# Half-order etching when HCl recombines on silicon

Dear colleague,

When dilute HCl etches silicon, adsorbed chlorine has two ways out: it can leave as SiCl$_2$ and take silicon with it, or it can meet hydrogen and leave as HCl. The competition turns an etch rate of first order in HCl into one of order one half. Below I derive the rate law, show how your etch data can test it, and apply it to a model of Si(111) with slow SiCl$_2$ desorption.

## Premises and counting

A site is a surface position that holds one H or one Cl atom. The coverages $\theta_H$ and $\theta_{Cl}$ are the fractions of sites occupied by each. All rates are per site and per unit time, at a fixed temperature. The premises are these.

1. HCl adsorbs dissociatively at the rate $A$, counted in molecules. Each event supplies one H and one Cl. The surface is dilute, $\theta_H+\theta_{Cl}\ll1$, so $A$ is taken as its value on the bare surface. I bound the effect of this step below.
2. Hydrogen leaves as H$_2$. The rate $k_H\theta_H$ counts **H atoms**, so H$_2$ molecules leave at $k_H\theta_H/2$.
3. Chlorine leaves as SiCl$_2$. The rate $k_E\theta_{Cl}$ counts **Cl atoms**, so SiCl$_2$ molecules leave at $k_E\theta_{Cl}/2$.
4. H and Cl are randomly mixed and recombine at the rate $k_R\theta_H\theta_{Cl}$, counted in HCl molecules. Each event removes one H and one Cl and leaves the silicon in place.
5. Desorbed products do not return. Etching renews the surface, so the site density stays constant. The constants $k_H$, $k_E$ and $k_R$ are positive and independent of coverage.

Each SiCl$_2$ molecule carries away one Si atom. The silicon removal rate is therefore

$$E=\tfrac12 k_E\theta_{Cl}. \tag{1}$$

## The steady state

Counting atoms of each kind gives

$$\frac{d\theta_H}{dt}=A-k_H\theta_H-k_R\theta_H\theta_{Cl}, \tag{2}$$

$$\frac{d\theta_{Cl}}{dt}=A-k_E\theta_{Cl}-k_R\theta_H\theta_{Cl}. \tag{3}$$

In the steady state both left sides vanish. Subtracting one equation from the other removes the supply and the recombination terms, which are common to both:

$$k_H\theta_H=k_E\theta_{Cl}\equiv x. \tag{4}$$

Thus H atoms leave as H$_2$ as fast as Cl atoms leave as SiCl$_2$. This is the balance of the net reaction Si + 2 HCl → SiCl$_2$ + H$_2$.

Now put $\theta_H=x/k_H$ and $\theta_{Cl}=x/k_E$ into equation (3). With the abbreviation

$$K=\frac{k_Ek_H}{k_R}, \tag{5}$$

which is a rate, the balance becomes

$$x+\frac{x^2}{K}=A. \tag{6}$$

The first term is chlorine that etches; the second is chlorine that returns to the gas as HCl. Multiplying by $K$ gives $x^2+Kx-AK=0$. The product of its roots is $-AK<0$, so one root is positive and one negative. Coverages cannot be negative, which selects

$$x=\frac K2\left[\sqrt{1+4(A/K)}-1\right]. \tag{7}$$

By equations (1) and (4), $E=x/2$. Hence

$$\boxed{E=\frac{k_Ek_H}{4k_R}\left[\sqrt{1+\frac{4k_RA}{k_Ek_H}}-1\right]} \tag{8}$$

The prefactor depends on the counting in premises 2 and 3. Suppose instead that constants $k_H'$ and $k_E'$ count H$_2$ and SiCl$_2$ molecules. Then $k_H=2k_H'$ and $k_E=2k_E'$, and the same law reads

$$E=\frac{k_E'k_H'}{k_R}\left[\sqrt{1+\frac{Ak_R}{k_E'k_H'}}-1\right].$$

The steady state is also stable against small disturbances. Differentiating the right sides of equations (2) and (3) with respect to the coverages gives the matrix

$$J=\begin{pmatrix}-k_H-k_R\theta_{Cl}&-k_R\theta_H\\-k_R\theta_{Cl}&-k_E-k_R\theta_H\end{pmatrix}.$$

Its trace is negative. In its determinant the two terms $k_R^2\theta_H\theta_{Cl}$ cancel, leaving

$$\det J=k_Hk_E+k_Hk_R\theta_H+k_Ek_R\theta_{Cl}>0.$$

A negative trace and a positive determinant give both eigenvalues a negative real part, so small deviations decay.

## From first order to half order

Let $a=A/K$ and $S=\sqrt{1+4a}$. Equation (8) is then $E=K(S-1)/4$.

For $a\ll1$, the expansion $S=1+2a-2a^2+\dots$ gives

$$E=\frac A2\left(1-\frac AK+\dots\right)\to\frac A2. \tag{9}$$

Nearly every adsorbed Cl atom then leaves in SiCl$_2$, and two HCl molecules are spent for each Si atom.

For $a\gg1$, $S$ approaches $2\sqrt a$, so

$$E\to\frac12\sqrt{AK}=\frac12\sqrt{\frac{Ak_Ek_H}{k_R}}. \tag{10}$$

The square root has a direct origin. Recombination now balances most of the supply, which fixes the product $\theta_H\theta_{Cl}$ near $A/k_R$. Equation (4) fixes the ratio of the two coverages, so each grows as $\sqrt A$, and the etch rate follows $\theta_{Cl}$.

Between the limits, define the local order $n=d\ln E/d\ln A$. Since $dS/d\ln a=2a/S$ and $4a=S^2-1$,

$$n=\frac{2a}{S(S-1)}=\frac{S+1}{2S}=\frac12\left(1+\frac1{\sqrt{1+4(A/K)}}\right). \tag{11}$$

The order falls steadily from 1 to 1/2 as $A$ rises. It equals 3/4 when $S=2$, that is, at

$$A_{3/4}=\frac{3k_Ek_H}{4k_R}. \tag{12}$$

The two limiting lines (9) and (10) meet at $A=K$. At that point the rate (8) is $(\sqrt5-1)/2$ times the value given by either line.

The full rate (8) is compared with its first-order limit (9) and half-order limit (10) in the figure, which shows $E/K$ against $A/K$ on logarithmic axes. In these units one curve serves for all values of the rate constants. It stays below both limiting lines, following the first-order line at small supply and bending gradually toward the half-order line beyond the crossing.

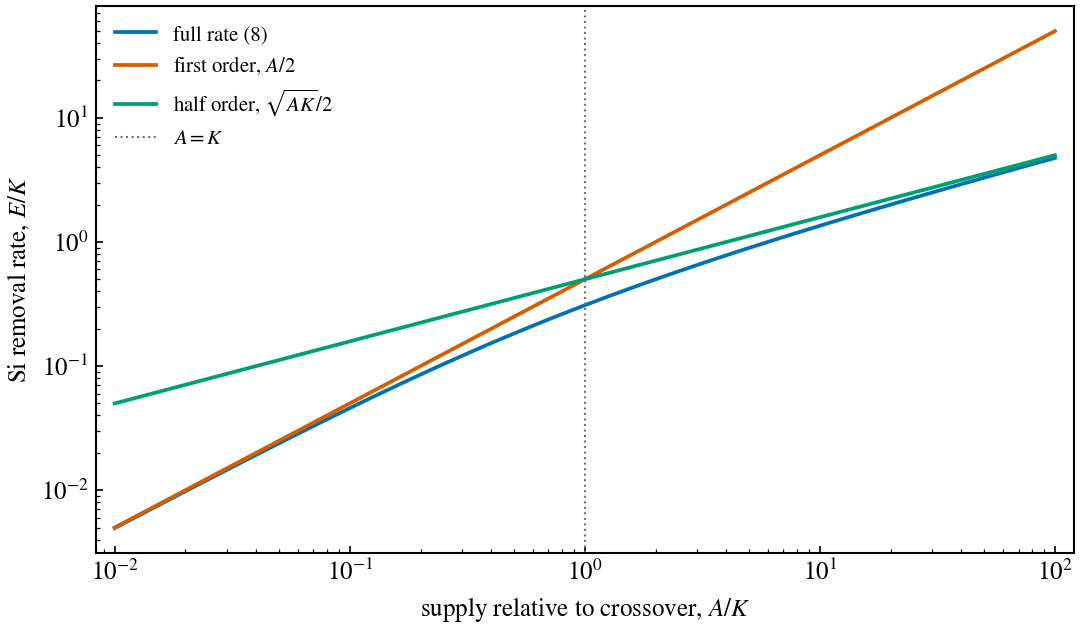

## What your data can show

Let $\varphi$ be the fraction of adsorbed chlorine that leaves as SiCl$_2$. From $x=2E$,

$$\varphi=\frac{2E}{A}=\frac{S-1}{2a}=\frac{2}{S+1}. \tag{13}$$

Eliminating $S$ between equations (11) and (13) gives

$$n=\frac1{2-\varphi},\qquad \varphi=2-\frac1n. \tag{14}$$

Within the model, a measured order thus yields the branching of chlorine without any rate constant. If the sticking probability and temperature are held fixed, $A=bP$ with a constant $b$, where $P$ is the HCl partial pressure. The order in pressure is then the same $n$.

A straight-line plot uses the whole pressure series. Setting $x=2E$ in equation (6) and dividing by $E$ gives $A/E=2+4(E/K)$, or

$$\frac PE=\frac2b+\frac{4}{bK}E. \tag{15}$$

Plot $P/E$ against $E$. The intercept gives $b$, and twice the intercept divided by the slope gives $K$. A steady etch rate cannot separate $k_E$, $k_H$ and $k_R$, because they enter equation (8) through $K$. The coverages add information: by equation (4), $\theta_{Cl}/\theta_H=k_H/k_E$.

## Slower SiCl$_2$ desorption

Compare surfaces that share $A$, $k_H$ and $k_R$ but differ in $k_E$. Equation (8) has the form $E=K\,f(A/K)$, with $K$ proportional to $k_E$. Differentiating its logarithm gives

$$\frac{\partial\ln E}{\partial\ln k_E}=1-n, \tag{16}$$

which lies between 0 and 1/2. Slower SiCl$_2$ desorption therefore has three consequences:

- In the first-order limit the etch rate does not depend on $k_E$: chlorine waits longer, but still leaves as SiCl$_2$.
- In the half-order limit the etch rate varies as $\sqrt{k_E}$: the waiting chlorine is more likely to meet hydrogen.
- The crossover (12) moves to smaller $A$, in proportion to $k_E$.

Integrating equation (16) from a slow value $k_E$ to a faster value $k_E^f$ bounds the ratio of etch rates:

$$1<\frac{E_f}{E}<\sqrt{\frac{k_E^f}{k_E}}. \tag{17}$$

## How dilute is dilute enough?

The total coverage predicted by equation (7) is

$$\theta_0=x\left(\frac1{k_H}+\frac1{k_E}\right)=\frac{k_E+k_H}{k_R}\,\frac{S-1}{2}. \tag{18}$$

A half-order range needs $S\gg1$, while diluteness needs $\theta_0\ll1$. Both can hold if $k_R\gg k_E+k_H$.

To bound the effect of occupied sites, suppose that dissociation needs two empty sites, randomly distributed. The supply becomes $A_b=A(1-\theta_b)^2$, where $\theta_b$ is the total coverage with blocking. Equation (4) survives, because the supply still cancels on subtraction. The new etch rate $E_b$ is therefore equation (8) evaluated at $A_b$.

Take $\theta_0<1$. Since $A_b\le A$ and $x$ increases with supply, $\theta_b\le\theta_0$. It follows that $A_b\ge A(1-\theta_0)^2$. By equation (13), $E/A$ decreases as the supply grows, so $E_b/A_b\ge E/A$. Together these inequalities give

$$(1-\theta_0)^2\le\frac{E_b}{E}\le1. \tag{19}$$

The relative error from ignoring blocked sites is thus at most $2\theta_0$.

## Numerical illustration: a model Si(111) surface

Take HCl at a partial pressure of 1 Pa and a temperature of 1000 K, with a molecular mass of 36.46 amu. The gas is ideal, Maxwellian and at the surface temperature. Averaging the velocity toward the surface over the Maxwell distribution gives the impingement flux

$$\Phi=\frac{P}{\sqrt{2\pi mk_BT}},\qquad A=\frac{s_0\Phi}{N_s},$$

where $m$ is the molecular mass, $s_0$ the sticking probability on the bare surface and $N_s$ the site density.

The following parameters are assumed, so the results belong to the model:

- sticking probability $s_0$ = 0.001
- site density $N_s$ = 8 × 10¹⁴ cm$^{-2}$
- silicon atom density $n_{Si}$ = 5 × 10²² cm$^{-3}$
- hydrogen removal $k_H$ = 200 s$^{-1}$
- slow chlorine removal as SiCl$_2$, $k_E$ = 10 s$^{-1}$
- recombination $k_R$ = 20000 s$^{-1}$

The flux is 1.38 × 10¹⁸ cm$^{-2}$ s$^{-1}$, which gives $A$ = 1.72 s$^{-1}$. Equation (5) gives $K$ = 0.100 s$^{-1}$, so $A/K$ = 17.2 and $S$ = 8.37. The results follow from the equations named in the table.

| Quantity | Equation | Value |
|---|---|---|
| Si removal rate $E$, s$^{-1}$ per site | (8) | 0.184 |
| Local order $n$ | (11) | 0.560 |
| Chlorine fraction leaving as SiCl$_2$, $\varphi$ | (13) | 0.214 |
| Chlorine coverage $\theta_{Cl}$ | (4) | 0.0368 |
| Hydrogen coverage $\theta_H$ | (4) | 0.00184 |
| Total coverage $\theta_0$ | (18) | 0.0387 |

More than half of the adsorbed chlorine returns to the gas as HCl. The surface recedes at the speed $EN_s/n_{Si}$ = 0.0295 nm/s. Because $A$ is proportional to $P$, equation (12) gives 0.0435 Pa as the pressure where the order is 3/4.

Solving the balance with blocked sites lowers the etch rate by 4.15 percent, within the bound of 7.58 percent from equation (19).

Finally, raise the assumed $k_E$ to 100 s$^{-1}$ and keep every other parameter. The Si removal rate becomes 0.453 s$^{-1}$ per site, a factor of 2.46 above the slow surface. The bound (17) allows a factor up to 3.16. At this pressure, slow SiCl$_2$ desorption therefore reduces the etch rate by less than the square root of the change in $k_E$, because the order is still above one half.